# Recycling gain and the pulse current: a reading taken too early

## Conventions and premises

- Oxidised Ti target, pulsed discharge in argon and oxygen. Model system; all gains, yields and loop times below are assumed.
- Currents are positive when ions flow to the target. Ions are singly charged. Secondary-electron current is neglected, so the discharge current is the ion current.
- $I_p$: primary gas-ion current, carried by gas atoms and molecules ionised for the first time. It is switched on at $t=0$ and held constant through a pulse of 200 µs.
- $I_g$: total gas-ion current, primary plus recycled. Argon and oxygen are pooled into one effective gas species.
- $I_s$: current of returning Ti ions. Total: $I=I_g+I_s$.
- $\pi_g$: mean number of gas ions that return to the target per gas ion that struck it.
- $Y_g$, $Y_s$: Ti atoms sputtered from the oxidised surface per gas ion and per Ti ion.
- $\alpha$: probability that a sputtered Ti atom is ionised. $\beta$: probability that the Ti ion then returns to the target. Self-sputtering gain: $\pi_s=\alpha\beta Y_s$.
- Both gains lie between 0 and 1. Surface state, yields and probabilities stay constant during the pulse. Oxygen sputtered out of the oxide is taken not to return as ions.

Assumed values:

| Quantity | Value |
|---|---|
| $\pi_g$ | 0.7 |
| $\alpha$ | 0.8 |
| $\beta$ | 0.9 |
| $Y_g$ | 0.12 |
| $Y_s$ | 0.1 |
| mean gas loop time $\tau_g$ | 10 µs |
| mean Ti loop time $\tau_s$ | 5 µs |

These give $\pi_s=$ 0.0720.

**Problem.** At $t_1=$ 20 µs the current reads 30 A and is still rising. Find the primary current $I_p$ and the plateau current $I_\infty$.

## Wrong attempt

**This solution is wrong. Its answer must not be used.**

1. The recycling formula is
$$I=I_p\,M,\qquad M=\frac{1}{1-\pi_g}\left[1+\frac{Y_g}{Y_s}\,\frac{\pi_s}{1-\pi_s}\right].$$
2. The assumed values give $M=$ 3.64.
3. The discharge current is the reading, $I=I(t_1)=$ 30 A.
4. Hence $I_p=I(t_1)/M=$ 8.23 A, and the plateau is $I_\infty=$ 30 A.

## Symptom

- The answer puts the plateau at the reading. The current would then have to stay flat after $t_1$, but it is still rising there.
- Apply the same step just after switch-on. No ion has yet returned, so $I(0^+)=I_p$. The step yields $I_p/M$ for the primary current. Since $M>1$, this contradicts $I(0^+)=I_p$.
- The inferred $I_p$ therefore depends on the moment of reading, although $I_p$ is constant by premise.

## Faulty line

Line 3. The $I$ in the formula is the steady current $I_\infty$, which contains every generation of recycled ions. The reading $I(t_1)$ contains only those ions that have returned by $t_1$. Lines 1 and 2 are sound.

## Mended derivation

### Steady state

Gas ions at the target are primary or recycled:
$$I_g=I_p+\pi_g I_g\quad\Rightarrow\quad I_{g,\infty}=\frac{I_p}{1-\pi_g}.$$

The same result follows by generations: the $n$-th return carries $\pi_g^n I_p$, and the geometric series sums to $I_p/(1-\pi_g)$.

Ti ions come from atoms sputtered by gas ions and by Ti ions:
$$I_s=\alpha\beta\,(Y_g I_g+Y_s I_s)\quad\Rightarrow\quad I_{s,\infty}=\frac{\alpha\beta Y_g}{1-\pi_s}\,I_{g,\infty}.$$

With $\alpha\beta=\pi_s/Y_s$ the sum is
$$I_\infty=\frac{I_p}{1-\pi_g}\left[1+\frac{Y_g}{Y_s}\,\frac{\pi_s}{1-\pi_s}\right]=M I_p.$$

Both balances equate currents at one instant. That is allowed when the currents no longer change, because a returning ion stems from an earlier impact.

### Loops in time

Let the delay between an impact and the resulting return be exponentially distributed, with mean $\tau_g$ for gas and $\tau_s$ for Ti. Then
$$I_g(t)=I_p+\pi_g\int_0^t I_g(t')\,\frac{e^{-(t-t')/\tau_g}}{\tau_g}\,dt',$$
$$I_s(t)=\alpha\beta\int_0^t\left[Y_gI_g(t')+Y_sI_s(t')\right]\frac{e^{-(t-t')/\tau_s}}{\tau_s}\,dt'.$$

Differentiation turns these into
$$\tau_g\frac{dI_g}{dt}=I_p-(1-\pi_g)I_g,\qquad I_g(0)=I_p,$$
$$\tau_s\frac{dI_s}{dt}=\alpha\beta Y_g I_g-(1-\pi_s)I_s,\qquad I_s(0)=0.$$

Setting the derivatives to zero recovers the steady balances. The initial slope of the total current is
$$\left.\frac{dI}{dt}\right|_{0}=I_p\left(\frac{\pi_g}{\tau_g}+\frac{\alpha\beta Y_g}{\tau_s}\right).$$

### Solution

Define the rates
$$\lambda_g=\frac{1-\pi_g}{\tau_g},\qquad \lambda_s=\frac{1-\pi_s}{\tau_s}.$$

The gas equation is linear with a constant source:
$$I_g(t)=\frac{I_p}{1-\pi_g}\left(1-\pi_g e^{-\lambda_g t}\right).$$

Insert this into the Ti equation. The constant part of the source gives the plateau $mI_p$, the decaying part gives a term $-cI_pe^{-\lambda_g t}$, and the homogeneous term is fixed by $I_s(0)=0$. For $\lambda_s\neq\lambda_g$,
$$I_s(t)=I_p\left[m\left(1-e^{-\lambda_s t}\right)-c\left(e^{-\lambda_g t}-e^{-\lambda_s t}\right)\right],$$
$$m=\frac{\alpha\beta Y_g}{(1-\pi_g)(1-\pi_s)},\qquad c=\frac{\alpha\beta Y_g\,\pi_g}{(1-\pi_g)\left[1-\pi_s-(1-\pi_g)\tau_s/\tau_g\right]}.$$

Write the total as $I(t)=I_p\,G(t)$. Then $G(0)=1$, and $G(t)\to M$ as $t\to\infty$.

### Corrected answer

The reading must be divided by the gain reached at the time of reading:
$$I_p=\frac{I(t_1)}{G(t_1)},\qquad I_\infty=M I_p.$$

- Gain at $t_1$: $G(t_1)=$ 2.22, against $M=$ 3.64.
- **Primary current: $I_p=$ 13.5 A.**
- **Plateau current: $I_\infty=$ 49.2 A.**

The plateau is made up of:

| Part | Expression | Current (A) |
|---|---|---|
| primary gas ions | $I_p$ | 13.5 |
| recycled gas ions | $\pi_gI_p/(1-\pi_g)$ | 31.5 |
| returning Ti ions | $mI_p$ | 4.19 |

Recycled gas carries the largest part, so the model discharge is dominated by gas recycling.

**Check by reinsertion.** Put the wrong primary current of 8.23 A into the time-dependent solution. At $t_1$ it gives 18.3 A, not the 30 A from which it was obtained. The corrected primary current returns the reading.

## Size of the error

The ratio of wrong to corrected primary current is $G(t_1)/M$, so the relative shortfall is
$$\delta(t_1)=1-\frac{G(t_1)}{M}.$$

In this setting $\delta=$ 39.1 %. The plateau current is too low by the same fraction. The shortfall does not depend on $I_p$, because both answers are proportional to the reading.

**Sign.** The gas current rises at all times, since
$$\frac{dI_g}{dt}=\frac{\pi_g I_p}{\tau_g}\,e^{-\lambda_g t}>0.$$
The Ti current starts with positive slope. Differentiating its equation gives
$$\tau_s\frac{d^2I_s}{dt^2}=\alpha\beta Y_g\frac{dI_g}{dt}-(1-\pi_s)\frac{dI_s}{dt}.$$
If the slope $dI_s/dt$ fell to zero, the right side would be positive there, so the slope could not have come down to zero. Hence $I(t)$ rises towards $I_\infty$, and the faulty step gives too low a primary current at every finite time.

**Dependence on the moment of reading.** The same model pulse, treated with the faulty step at different times:

| Time (µs) | $I(t)$ (A) | $I(t)/M$ (A) | Shortfall (%) |
|---|---|---|---|
| 10 | 23.2 | 6.36 | 52.9 |
| 20 | 30 | 8.23 | 39.1 |
| 50 | 41.4 | 11.4 | 15.9 |
| 100 | 47.5 | 13.0 | 3.54 |
| 200 | 49.2 | 13.5 | 0.176 |

The third column drifts towards the corrected $I_p$. A constant quantity that drifts with reading time exposes the slip.

The plot below shows the current $I(t)$ and the primary current $I(t)/M$ inferred by the faulty step, for $I_p=$ 13.5 A and the assumed gains, yields and loop times. The current starts at $I_p$ and rises towards $I_\infty$, while the inferred value approaches $I_p$ from below. At $t_1=$ 20 µs both curves are still well short of their final levels.

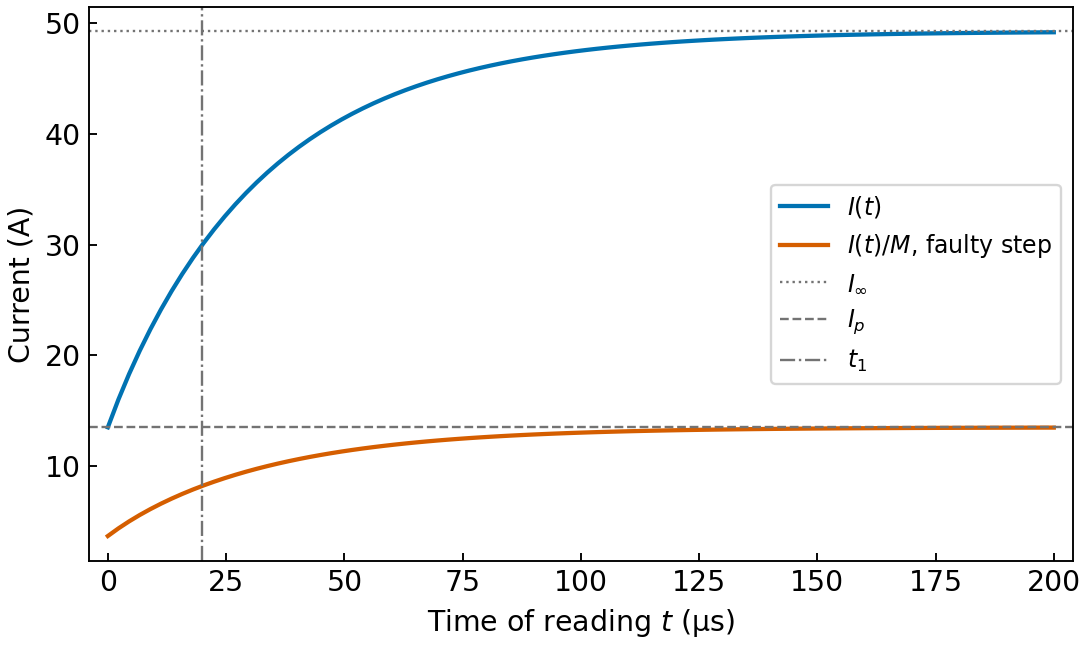

**When the steady formula may be used.** Here $\lambda_g<\lambda_s$, so the gas loop sets the late approach to the plateau. Its relaxation time is
$$\frac{1}{\lambda_g}=\frac{\tau_g}{1-\pi_g},$$
which is 33.3 µs, longer than the single-loop time of 10 µs. A larger $\pi_g$ at fixed $\tau_g$ raises the plateau and delays it by the same factor $1/(1-\pi_g)$.

Dropping the terms in $e^{-\lambda_s t}$ gives the late shortfall
$$\delta(t)\simeq\frac{1}{M}\left(\frac{\pi_g}{1-\pi_g}+c\right)e^{-\lambda_g t}.$$

For a tolerance $\delta_0$ this yields
$$t_0=\frac{1}{\lambda_g}\ln\left[\frac{1}{M\delta_0}\left(\frac{\pi_g}{1-\pi_g}+c\right)\right].$$

With $\delta_0=$ 1 %, $t_0=$ 142 µs. The root of the full expression agrees with this to the figures shown. The reading at 20 µs was taken before this time; the end of the pulse lies after it.

**Rule.** Divide a plateau reading by $M$; no loop time is then needed. Divide an earlier reading by $G(t)$, which requires $\tau_g$ and $\tau_s$.